\section*{Counting the critical points of an electron density}

\subsection*{1. Premises and conventions}

A \emph{critical point} of an electron density $\rho(\mathbf x)$ is a point at which $\nabla\rho=\mathbf 0$. The Hessian $H_{ij}=\partial_i\partial_j\rho$ is real and symmetric, so it has three real eigenvalues, the \emph{curvatures}. We adopt three premises.

\begin{itemize}
\item[(P1)] $\rho$ is positive and infinitely differentiable; peaks at nuclei are taken as rounded.
\item[(P2)] Every critical point is non-degenerate: $\det H\neq0$.
\item[(P3)] The system is a molecule or a crystal. For a \emph{molecule}, $\rho\to0$ as $|\mathbf x|\to\infty$, and there is a radius $R$ such that $\mathbf x\cdot\nabla\rho<0$ for $|\mathbf x|\ge R$. For a \emph{crystal}, $\rho$ is periodic under three independent lattice vectors. Points that differ by a lattice vector count as one, so the cell, with opposite faces identified, is a three-torus.
\end{itemize}

A critical point is labelled (rank, signature). The rank is the number of non-zero curvatures, which is 3 by (P2). The signature is the number of positive curvatures minus the number of negative ones. If $k$ curvatures are positive, it equals $2k-3$, which leaves four types.

\begin{center}
\begin{tabular}{ccll}
$k$ & label & name & count\\ \hline
0 & $(3,-3)$ & maximum & $N_0=n$\\
1 & $(3,-1)$ & bond point & $N_1=b$\\
2 & $(3,+1)$ & ring point & $N_2=r$\\
3 & $(3,+3)$ & cage point & $N_3=c$
\end{tabular}
\end{center}

The count $n$ includes every maximum, whether or not it lies at a nucleus.

\paragraph{Predict.} Can one of these counts be infinite?

\paragraph{Answer.} No. By (P2) and the inverse function theorem, $\nabla\rho$ is one-to-one near each critical point, so each is isolated. By (P3) they lie in a compact set, the ball $|\mathbf x|\le R$ or the torus. Infinitely many would accumulate at some point, which would be critical by continuity but not isolated.

\subsection*{2. A flux that detects critical points}

Define the downhill field $\mathbf v=-\nabla\rho$ and, away from the critical points, its direction $\mathbf u=\mathbf v/|\mathbf v|$. Take a closed surface $S$ that avoids the critical points, with coordinates $(s,t)$ ordered so that $\partial_s\mathbf x\times\partial_t\mathbf x$ points outward. As $\mathbf x$ runs over $S$, the vector $\mathbf u$ moves over the unit sphere. The signed solid angle that it sweeps out, divided by $4\pi$, is
\begin{equation}\label{eq:W}
W[S]=\frac1{4\pi}\int\mathbf u\cdot(\partial_s\mathbf u\times\partial_t\mathbf u)\,ds\,dt
=\frac1{4\pi}\int\frac{\mathbf v\cdot(\partial_s\mathbf v\times\partial_t\mathbf v)}{|\mathbf v|^3}\,ds\,dt .
\end{equation}
The second form follows because $\partial_s\mathbf u$ is $\partial_s\mathbf v/|\mathbf v|$ plus a multiple of $\mathbf v$, and likewise for $t$; multiples of $\mathbf v$ drop out of the triple product.

To write $W$ as a flux, introduce
\begin{equation}
J_i=\frac1{8\pi}\,\epsilon_{ijl}\,\mathbf u\cdot(\partial_j\mathbf u\times\partial_l\mathbf u),
\end{equation}
where $\epsilon_{ijl}$ is the Levi-Civita symbol and repeated indices are summed. The identity $\epsilon_{ijl}\epsilon_{ipq}=\delta_{jp}\delta_{lq}-\delta_{jq}\delta_{lp}$ and the chain rule give
\begin{equation}
\mathbf J\cdot(\partial_s\mathbf x\times\partial_t\mathbf x)=\frac1{4\pi}\,\mathbf u\cdot(\partial_s\mathbf u\times\partial_t\mathbf u).
\end{equation}
Hence $W[S]$ is the outward flux of $\mathbf J$ through $S$.

\paragraph{Predict.} What is $\nabla\cdot\mathbf J$? Start by differentiating $\mathbf u\cdot\mathbf u=1$.

\paragraph{Answer.} Differentiation gives $\mathbf u\cdot\partial_i\mathbf u=0$, so the three vectors $\partial_i\mathbf u$ lie in one plane and their triple product vanishes. In $\partial_iJ_i$, the terms with second derivatives are symmetric in two indices of $\epsilon_{ijl}$ and cancel. Six equal terms remain:
\begin{equation}\label{eq:div}
\nabla\cdot\mathbf J=\frac3{4\pi}\,\partial_1\mathbf u\cdot(\partial_2\mathbf u\times\partial_3\mathbf u)=0 .
\end{equation}
This argument applies to any smooth field $\mathbf v$ without zeros, gradient or not. It yields two rules.

\emph{Addition rule.} Surround each critical point $p$ inside $S$ by a small sphere $S_p$. Equation \eqref{eq:div} holds between these spheres and $S$, so the divergence theorem gives
\begin{equation}\label{eq:add}
W[S]=\sum_pW[S_p].
\end{equation}

\emph{Deformation rule.} Let $\mathbf v_\tau$, $0\le\tau\le1$, be a smooth family of fields on a sphere, none of which vanishes anywhere on it. Copy each $\mathbf v_\tau$ onto the concentric sphere whose radius is $1+\tau$ times as large. This builds a smooth field without zeros in a shell, so by \eqref{eq:div} the fluxes through the inner and outer spheres agree. The radius does not enter \eqref{eq:W}, so $\mathbf v_0$ and $\mathbf v_1$ have the same $W$.

\subsection*{3. The contribution of one critical point}

Let $\mathbf y$ be the displacement from a critical point. Taylor's theorem gives
\begin{equation}
\mathbf v=A\mathbf y+O(|\mathbf y|^2),\qquad A=-H .
\end{equation}
By (P2) the smallest absolute curvature $\mu$ is positive, and $|A\mathbf y|\ge\mu|\mathbf y|$. On a small enough sphere the remainder is therefore shorter than $A\mathbf y$, and scaling it down to zero never makes the field vanish. By the deformation rule we may replace $\mathbf v$ by $A\mathbf y$.

Applying $A$ to all three vectors of a triple product multiplies the product by $\det A$. Write $\mathbf y=|\mathbf y|\,\mathbf e$, with $\mathbf e$ a unit vector and $d\Omega$ its element of solid angle. The radius cancels in \eqref{eq:W}, leaving
\begin{equation}\label{eq:lin}
W[S_p]=\frac{\det A}{4\pi}\oint\frac{d\Omega}{|A\mathbf e|^3}.
\end{equation}

\paragraph{Predict.} Does this depend on the sizes of the curvatures? Compute the volume of the ellipsoid $|A\mathbf y|\le1$ in two ways.

\paragraph{Answer.} The ellipsoid is the image of the unit ball under $A^{-1}$, so its volume is $4\pi/(3|\det A|)$. In the direction $\mathbf e$ it extends to the distance $1/|A\mathbf e|$, so integration in polar coordinates gives
\begin{equation}
\frac13\oint\frac{d\Omega}{|A\mathbf e|^3}=\frac{4\pi}{3|\det A|}.
\end{equation}
The sizes thus cancel from \eqref{eq:lin}. Since $A=-H$ has $k$ negative eigenvalues,
\begin{equation}\label{eq:index}
W[S_p]=\frac{\det A}{|\det A|}=(-1)^k .
\end{equation}
This number is the \emph{index} of the downhill field at $p$. Maxima and ring points contribute $+1$; bond and cage points contribute $-1$. By \eqref{eq:add}, a surface that encloses all the critical points to be counted has
\begin{equation}\label{eq:sum}
W[S]=n-b+r-c .
\end{equation}

\subsection*{4. The Poincar\'e--Hopf relations}

\paragraph{Predict.} Evaluate the left side of \eqref{eq:sum} from (P3), first on a sphere around a molecule, then on the surface of a crystal cell.

\paragraph{Answer.} For a molecule take the sphere $|\mathbf x|=R$ and the family
\begin{equation}
\mathbf v_\tau=(1-\tau)\,\mathbf v+\tau\,\mathbf x ,
\end{equation}
with lengths and densities measured in fixed units. By (P3), $\mathbf x\cdot\mathbf v>0$ on the sphere, so $\mathbf x\cdot\mathbf v_\tau>0$ and no member vanishes there. The deformation rule replaces $\mathbf v$ by $\mathbf x$, for which \eqref{eq:lin}, with $A$ the unit matrix, gives $W=1$. Therefore
\begin{equation}\label{eq:mol}
\boxed{n-b+r-c=1}\qquad\text{(molecule)}.
\end{equation}

For a crystal, shift the cell until no critical point lies on a face; this is possible because there are finitely many per cell. The field $\mathbf J$ is periodic, so it takes equal values at corresponding points of opposite faces, while the outward normals there are opposite. The six fluxes cancel in pairs, and
\begin{equation}\label{eq:cry}
\boxed{n-b+r-c=0}\qquad\text{(crystal, per cell)}.
\end{equation}

Both relations extend to nuclear cusps. Suppose that in a neighbourhood of a nucleus at $\mathbf X$, the point $\mathbf X$ itself excepted, $\rho$ is smooth and $(\mathbf x-\mathbf X)\cdot\nabla\rho<0$. The deformation just used gives $W=1$ on a small sphere about $\mathbf X$. Equations \eqref{eq:mol} and \eqref{eq:cry} then hold with each such cusp counted in $n$.

\subsection*{5. The Morse relations}

To bound the four counts separately, return to (P1) and consider the region
\begin{equation}
M_a=\{\mathbf x:\rho(\mathbf x)\ge a\},\qquad a>0 .
\end{equation}
It is compact by (P3). It is empty when $a$ exceeds the largest density, and it grows as $a$ falls. By the Morse lemma, near a non-degenerate critical point of density $\rho_p$ there are smooth coordinates $\eta_i$ in which
\begin{equation}
\rho=\rho_p+\sum_{i\le k}\eta_i^2-\sum_{i>k}\eta_i^2 .
\end{equation}

\paragraph{Predict.} What is added to $M_a$ as $a$ falls through $\rho_p$, for each $k$?

\paragraph{Answer.} Take a small $k$-dimensional disc spanned by the $k$ rising directions. For $a$ just above $\rho_p$ its rim lies in $M_a$ and its centre does not; for $a$ below $\rho_p$ the whole disc lies in $M_a$. A maximum thus starts a new piece, a bond point adds a segment attached at both ends, a ring point adds a membrane attached along its edge, and a cage point fills a cavity. Such a disc is called a $k$-cell.

We use Morse's theorem: if $\rho$ is smooth with non-degenerate critical points, $M_a$ is compact and $a$ is not a critical value, then $M_a$ has the homotopy type of a cell complex with one $k$-cell for each critical point of type $k$ inside it. Choose $a$ below all critical values, so that the complex has $N_k$ cells of dimension $k$.

Let $C_k$ be the real vector space with the oriented $k$-cells as a basis, so $\dim C_k=N_k$. The boundary map $D_k:C_k\to C_{k-1}$ sends a cell to the signed sum of the cells on its rim, and $D_kD_{k+1}=0$. Write $q_k\ge0$ for the rank of $D_k$, with $q_0=q_4=0$. The \emph{Betti number}
\begin{equation}
\beta_k=\dim\ker D_k-q_{k+1}
\end{equation}
counts the independent $k$-dimensional cycles, with boundaries regarded as zero. The rank--nullity theorem gives $\dim\ker D_k=N_k-q_k$, so
\begin{equation}\label{eq:morse}
N_k=\beta_k+q_k+q_{k+1}\ge\beta_k .
\end{equation}
By the homotopy invariance of homology, finite cell complexes of the same homotopy type have the same Betti numbers. We may therefore compute $\beta_k$ from any convenient decomposition of $M_a$.

\paragraph{Predict.} The counts $n=b=r=c=1$ satisfy \eqref{eq:cry}. Can a crystal have them? Find the $\beta_k$ by gluing the opposite faces of a cell.

\paragraph{Answer.} For $a$ below the smallest density, $M_a$ is the whole torus. Gluing turns the eight corners into one vertex, the twelve edges into three edges and the six faces into three faces, and there is one interior. Each edge begins and ends at the same vertex. In the rim of a face each edge that occurs does so twice, with opposite orientations, and the same holds for the faces bounding the interior. All boundary maps of this decomposition vanish, so $(\beta_0,\beta_1,\beta_2,\beta_3)=(1,3,3,1)$. For the complex built from the density, \eqref{eq:morse} becomes
\begin{equation}\label{eq:torus}
n=1+q_1,\quad b=3+q_1+q_2,\quad r=3+q_2+q_3,\quad c=1+q_3 .
\end{equation}
No rank is negative, so
\begin{equation}\label{eq:bounds}
\boxed{n\ge1,\quad b\ge3,\quad r\ge3,\quad c\ge1}\qquad\text{(crystal, per cell)}.
\end{equation}
The proposed counts are impossible. Subtraction in \eqref{eq:torus} gives $b-n=r-c=2+q_2$, which reproduces \eqref{eq:cry} and adds the stronger bounds $b\ge n+2$ and $r\ge c+2$.

The bounds \eqref{eq:bounds} are attained. In fractional cell coordinates $\xi_i$, take
\begin{equation}
\rho=\rho_0\,(4+\cos2\pi\xi_1+\cos2\pi\xi_2+\cos2\pi\xi_3),\qquad\rho_0>0 .
\end{equation}
The gradient vanishes where each $\xi_i$ is $0$ or $1/2$. In these coordinates the Hessian is diagonal, with entries $-4\pi^2\rho_0\cos2\pi\xi_i$, and by Sylvester's law of inertia the change to Cartesian coordinates preserves the number of positive eigenvalues. Thus $k$ is the number of coordinates equal to $1/2$, and $N_k=\binom3k$, that is, $1,3,3,1$.

\paragraph{Predict.} What replaces \eqref{eq:torus} for a molecule?

\paragraph{Answer.} Choose a positive $a$ below the minimum of $\rho$ on the ball $|\mathbf x|\le R$. Then $M_a$ contains the ball. Beyond it $\rho$ decreases to zero along every ray from the origin, so each ray meets $M_a$ in a single segment. The region contracts along these segments to a point, whose Betti numbers are $(1,0,0,0)$. Hence
\begin{equation}
n=1+q_1,\quad b=q_1+q_2,\quad r=q_2+q_3,\quad c=q_3 .
\end{equation}
The alternating sum reproduces \eqref{eq:mol}, and the inequalities are $n\ge1$, $b\ge n-1$ and $r\ge c$.

\subsection*{6. Molecular graphs}

A bond point has one positive curvature, so two paths of steepest ascent leave it, in opposite directions along the corresponding eigenvector. Suppose in this section that every such path ends at a maximum. The \emph{molecular graph} has the $n$ maxima as vertices and the $b$ pairs of paths as edges; suppose also that it is connected. A spanning tree uses $n-1$ edges, and each remaining edge closes one independent cycle. By \eqref{eq:mol}, the number of independent cycles of a molecule is
\begin{equation}\label{eq:cycles}
L=b-n+1=r-c .
\end{equation}

\paragraph{Predict.} What is $r-c$ if the molecular graphs of benzene, C$_6$H$_6$, and naphthalene, C$_{10}$H$_8$, are the skeletons of their structural formulas?

\paragraph{Answer.} Benzene has 12 vertices and $6+6$ edges (C--C and C--H), so $r-c=1$. Naphthalene has 18 vertices and $11+8$ edges, so $r-c=2$. Its perimeter is the sum of the two hexagons, with the shared edge cancelling, and adds no independent cycle.

\subsection*{7. Numerical illustration}

Take the model density
\begin{equation}
\rho(\mathbf x)=\sum_Ag_A,\qquad g_A=w_A\exp\bigl(-\zeta_A|\mathbf x-\mathbf X_A|^2\bigr),
\end{equation}
with all centres $\mathbf X_A$ in the plane $z=0$. The carbon centres form regular hexagons, whose side is the unit of length, and $w_{\mathrm C}=1$ fixes the unit of density. We assume $\zeta_{\mathrm C}=6$, $\zeta_{\mathrm H}=24$, $w_{\mathrm H}=0.3$ and a C--H distance $\ell=0.8$, directed away from the ring centre. The geometry and these parameters are assumed, so the results are those of the model.

Put $h=\sqrt3/2$. Benzene is centred at the origin, with a carbon at $(x,y)=(0,1)$. Naphthalene has ring centres at $(\pm h,0)$ and carbons C1 at $(h,1)$, C2 at $(2h,1/2)$ and C8a at $(0,1/2)$. The reflections $x\to-x$ and $y\to-y$ generate the rest, including C3 below C2 and C4a below C8a. Hydrogens H1 and H2 are attached to C1 and C2.

The model satisfies (P1) and decays to zero. It satisfies (P3) because
\begin{equation}
\mathbf x\cdot\nabla\rho=-2\sum_A\zeta_Ag_A\,\mathbf x\cdot(\mathbf x-\mathbf X_A)<0
\end{equation}
whenever $|\mathbf x|$ exceeds every $|\mathbf X_A|$.

\paragraph{Predict.} Can this density have a cage point?

\paragraph{Answer.} No. Since $\partial_z\rho=-2z\sum_A\zeta_Ag_A$, every critical point lies in the plane $z=0$. There $H_{xz}=H_{yz}=0$ and $H_{zz}=-2\sum_A\zeta_Ag_A<0$. One curvature is negative, so $c=0$, and \eqref{eq:cycles} predicts one ring point for the benzene skeleton and two for the naphthalene skeleton. The two in-plane curvatures $\lambda_1,\lambda_2$ decide the type.

Both are needed to classify a point, as the profiles of the benzene model density along the $x$ and $y$ axes show. Along $y$ the density rises from the ring point at the origin to maxima near C and H, and the C–H bond point at $y=1.574$ appears as the minimum between them. The $x$ axis crosses a C–C bond at right angles, so the bond point at $x=0.866$ appears as a maximum of that profile, although it too has $k=1$.

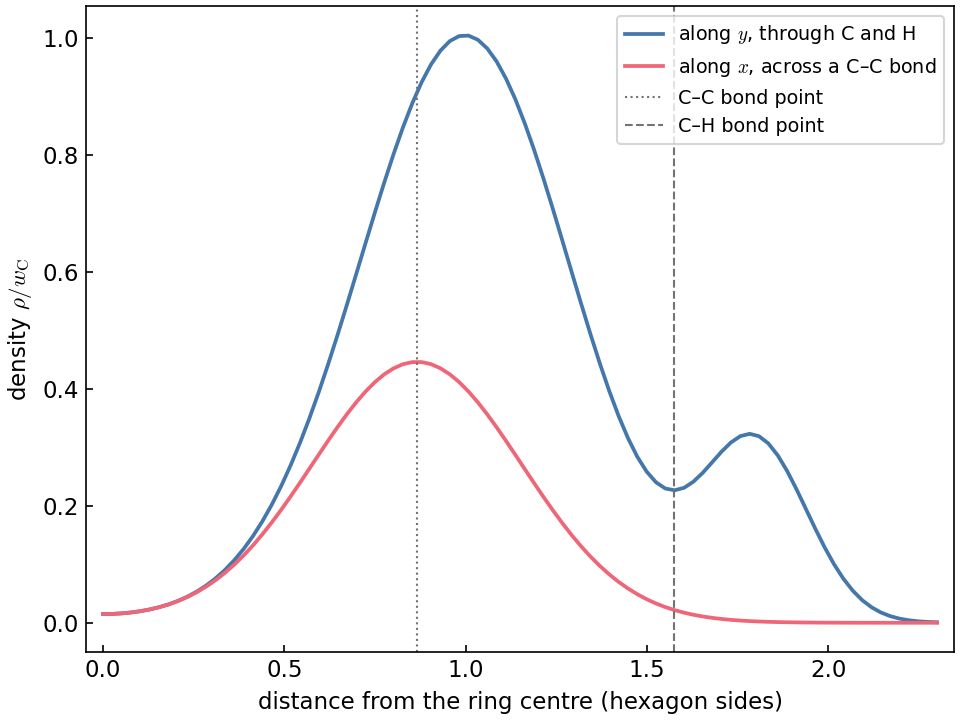

On the $x$ and $y$ axes the transverse derivative vanishes by symmetry, so critical points there follow from a one-dimensional root search. The other naphthalene points are located by a Newton step, $\mathbf x\to\mathbf x-H^{-1}\nabla\rho$, from the corresponding benzene point translated by $(h,0)$. The table lists one point from each set of $m$ symmetry-equivalent points.

\begin{center}
\begin{tabular}{lcrrrrc}
point & $m$ & $x$ & $y$ & $\lambda_1$ & $\lambda_2$ & $k$\\ \hline
\multicolumn{7}{l}{\emph{Benzene model}}\\
C & 6 & 0 & 0.997 & $-11.88$ & $-11.52$ & 0\\
H & 6 & 0 & 1.783 & $-14.61$ & $-12.20$ & 0\\
C--C & 6 & 0.866 & 0 & $-5.35$ & $10.72$ & 1\\
C--H & 6 & 0 & 1.574 & $-5.88$ & $11.05$ & 1\\
ring & 1 & 0 & 0 & $0.89$ & $0.89$ & 2\\ \hline
\multicolumn{7}{l}{\emph{Naphthalene model}}\\
C1 & 4 & 0.866 & 0.997 & $-11.88$ & $-11.52$ & 0\\
C2 & 4 & 1.730 & 0.499 & $-11.88$ & $-11.52$ & 0\\
C8a & 2 & 0 & 0.500 & $-11.55$ & $-11.55$ & 0\\
H1 & 4 & 0.866 & 1.783 & $-14.61$ & $-12.20$ & 0\\
H2 & 4 & 2.411 & 0.892 & $-14.61$ & $-12.20$ & 0\\
C1--C2 & 4 & 1.299 & 0.750 & $-5.35$ & $10.72$ & 1\\
C1--C8a & 4 & 0.433 & 0.750 & $-5.35$ & $10.72$ & 1\\
C2--C3 & 2 & 1.732 & 0 & $-5.35$ & $10.72$ & 1\\
C4a--C8a & 1 & 0 & 0 & $-5.34$ & $10.72$ & 1\\
C1--H1 & 4 & 0.866 & 1.574 & $-5.88$ & $11.05$ & 1\\
C2--H2 & 4 & 2.229 & 0.787 & $-5.88$ & $11.05$ & 1\\
ring & 2 & 0.866 & 0 & $0.89$ & $0.89$ & 2
\end{tabular}
\end{center}

No listed curvature vanishes, so each located point satisfies (P2). Adding the multiplicities by type gives
\begin{equation}
n-b+r-c=\begin{cases}12-12+1-0=1&\text{(benzene model)},\\ 18-19+2-0=1&\text{(naphthalene model)},\end{cases}
\end{equation}
in agreement with \eqref{eq:mol} and with the predicted numbers of ring points.

\paragraph{Predict.} Does this agreement prove that the search missed nothing?

\paragraph{Answer.} No. By \eqref{eq:index}, omitting a single point changes the sum by $\pm1$: without one of its ring points the naphthalene list would give $18-19+1=0$. Omitting a bond point together with a ring point leaves the sum unchanged. Under (P1)--(P3), a list that violates \eqref{eq:mol} is therefore incomplete or misclassified, while a correctly classified list that satisfies it lacks as many points of index $+1$ as of index $-1$.